OFFICE HOURS: WHAT MOVES AN ACTIVITY COEFFICIENT?

LECTURER: Take a model memory oxide made of HfO₂ (component A) and ZrO₂ (component B), with Hf and Zr mixing on one cation sublattice. Per mole of cations, its excess Gibbs energy is

Gᴱ = xA xB (WA xB + WB xA), with xA + xB = 1.

I assume WA = 12 kJ/mol and WB = 7 kJ/mol, both independent of temperature and composition. Pressure is fixed and the oxide is held as one homogeneous phase. Activities are aA = γA xA and aB = γB xB, each relative to the pure component in the same crystal structure.

Start at 1000 K and xA = 0.2. What happens to γA, and to its value γA∞ at infinite dilution, if we make one of these changes?

(a) Raise T to 1200 K.
(b) Raise WB by an assumed step δ = 2 kJ/mol, at fixed WA.
(c) Raise WA by δ, at fixed WB.
(d) Write Gᴱ = xA xB [L0 + L1 (xA − xB)] and raise L1 by δ, at fixed L0.

STUDENT: I need γA first.

LECTURER: Use the tangent rule. Draw the tangent to Gᴱ at your composition and extend it to xA = 1. Its height there is RT ln γA:

RT ln γA = Gᴱ + xB dGᴱ/dxA.

Split the curve as Gᴱ = WA g + WB h, where g = xA xB² and h = xA² xB. The slopes are g′ = xB (1 − 3xA) and h′ = xA (2 − 3xA). So the two intercepts are

g + xB g′ = xB² (1 − 2xA)
h + xB h′ = 2 xA xB².

Weight them with WA and WB and add:

RT ln γA = xB² [WA + 2(WB − WA) xA].

Exchanging the labels gives

RT ln γB = xA² [WB + 2(WA − WB) xB].

As xA → 0, RT ln γA → WA. That is the Henry limit: aA/xA tends to the constant γA∞ = exp(WA/RT). Likewise γB∞ = exp(WB/RT) as xB → 0.

At our starting point γA = 2.16 and γA∞ = 4.23.

STUDENT: Then (a) is easy. Heat raises RT, so RT ln γA goes up, and γA with it.

LECTURER: Look at the right-hand side. Where is T?

STUDENT: Nowhere. So the product RT ln γA is fixed, and ln γA must shrink as T grows.

LECTURER: Yes. The right-hand side is positive here, so γA moves down towards 1. For the size, ln γA scales as 1/T:

γA(T2) = γA(T1)^(T1/T2).

It falls from 2.16 to 1.90. The Henry limit obeys the same scaling and falls from 4.23 to 3.33.

STUDENT: For (b) I say no change. WB describes dilute B. Why should A care?

LECTURER: At which composition would you be right?

STUDENT: At xA → 0, because γA∞ contains WA alone.

LECTURER: And at xA = 0.2? Raising WB adds δh to the curve. There h is positive and still rising, so its tangent reaches xA = 1 above zero.

STUDENT: So γA goes up, even though γA∞ stays put.

LECTURER: Now the size. The change is

Δ(RT ln γA) = 2 xA xB² δ.

This multiplies γA by 1.064, a rise of 6.35 %.

STUDENT: Could another composition make it much bigger?

LECTURER: The factor xA xB² has slope xB (1 − 3xA), so it peaks at xA = 1/3. There the change in ln γA is 8δ/(27RT), which multiplies γA by 1.074. At this temperature and for this step, no composition gives more.

STUDENT: Then (c) should be the straightforward one. A is penalised more, so γA rises at every composition.

LECTURER: Test that with the tangent. At xA = 0.2, g is positive and rising.

STUDENT: So its intercept is positive and γA rises.

LECTURER: Agreed. From Δ(RT ln γA) = xB² (1 − 2xA) δ, γA rises by 9.68 %. In the Henry limit the prefactor is 1, and γA∞ rises by 27.2 %. Now go to xA = 1/2. There g = 1/8 and g′ = −1/4, and the tangent has a distance of 1/2 left to run.

STUDENT: It drops by 1/8 and lands on zero. No change at all?

LECTURER: None in γA. And between xA = 1/2 and xA = 1?

STUDENT: The factor 1 − 2xA is negative, so γA falls. But I made mixing more costly!

LECTURER: You raised Gᴱ, which is the height of the curve. γA depends on height and slope together. Beyond xA = 1/2, the added downward slope takes away more than the added height gives. At xA = 0.7, the same step δ lowers γA by 0.862 %.

STUDENT: Fine. For (d), xA − xB is negative at xA = 0.2. Raising L1 lowers Gᴱ, so γA falls.

LECTURER: Your sign is right, but the argument uses height alone again. Translate L1 into the W parameters first.

STUDENT: Since xA = [1 + (xA − xB)]/2 and xB = [1 − (xA − xB)]/2, matching the two forms gives

L0 = (WA + WB)/2 and L1 = (WB − WA)/2.

So WA = L0 − L1 and WB = L0 + L1.

LECTURER: Then what does raising L1 by δ do?

STUDENT: It lowers WA by δ and raises WB by δ. That is change (c) reversed, together with change (b). At xA = 0.2, (c) had the larger effect, so γA falls.

LECTURER: That argument holds. Add the two contributions:

Δ(RT ln γA) = xB² (4xA − 1) δ.

At our composition γA falls by 3.03 %.

STUDENT: And my height argument would fail where?

LECTURER: Between xA = 1/4 and xA = 1/2. There Gᴱ falls, yet 4xA − 1 is positive and γA rises.

The curve for (d) crosses from a fall to a rise at xA = 1/4, the one for (c) crosses from a rise to a slight fall at xA = 1/2, and the one for (b) never drops below zero. Plotted is the percentage change in γA against xA at 1000 K, for the same step δ = 2 kJ/mol in WB at fixed WA, in WA at fixed WB, and in L1 at fixed L0.

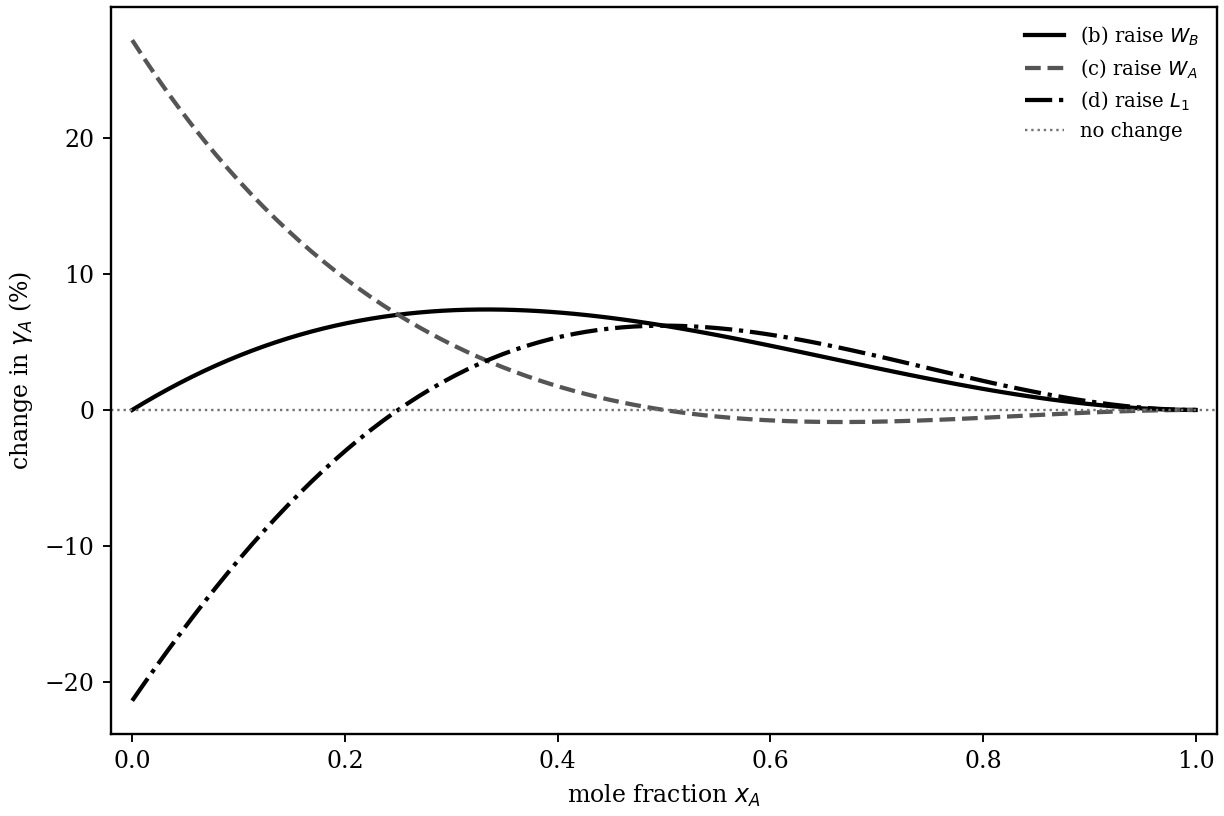

STUDENT: What about the Henry limits in (d)?

LECTURER: You have WA and WB. Predict both.

STUDENT: γA∞ falls and γB∞ rises. Their product stays fixed, because WA + WB = 2L0.

LECTURER: Correct. γA∞ goes from 4.23 to 3.33, and γB∞ from 2.32 to 2.95.

STUDENT: So, for the starting composition: heating lowers γA, raising WB or WA raises it, and raising L1 at fixed L0 lowers it.

LECTURER: Yes, and the Henry limit of A follows the same signs except in (b), where it does not move.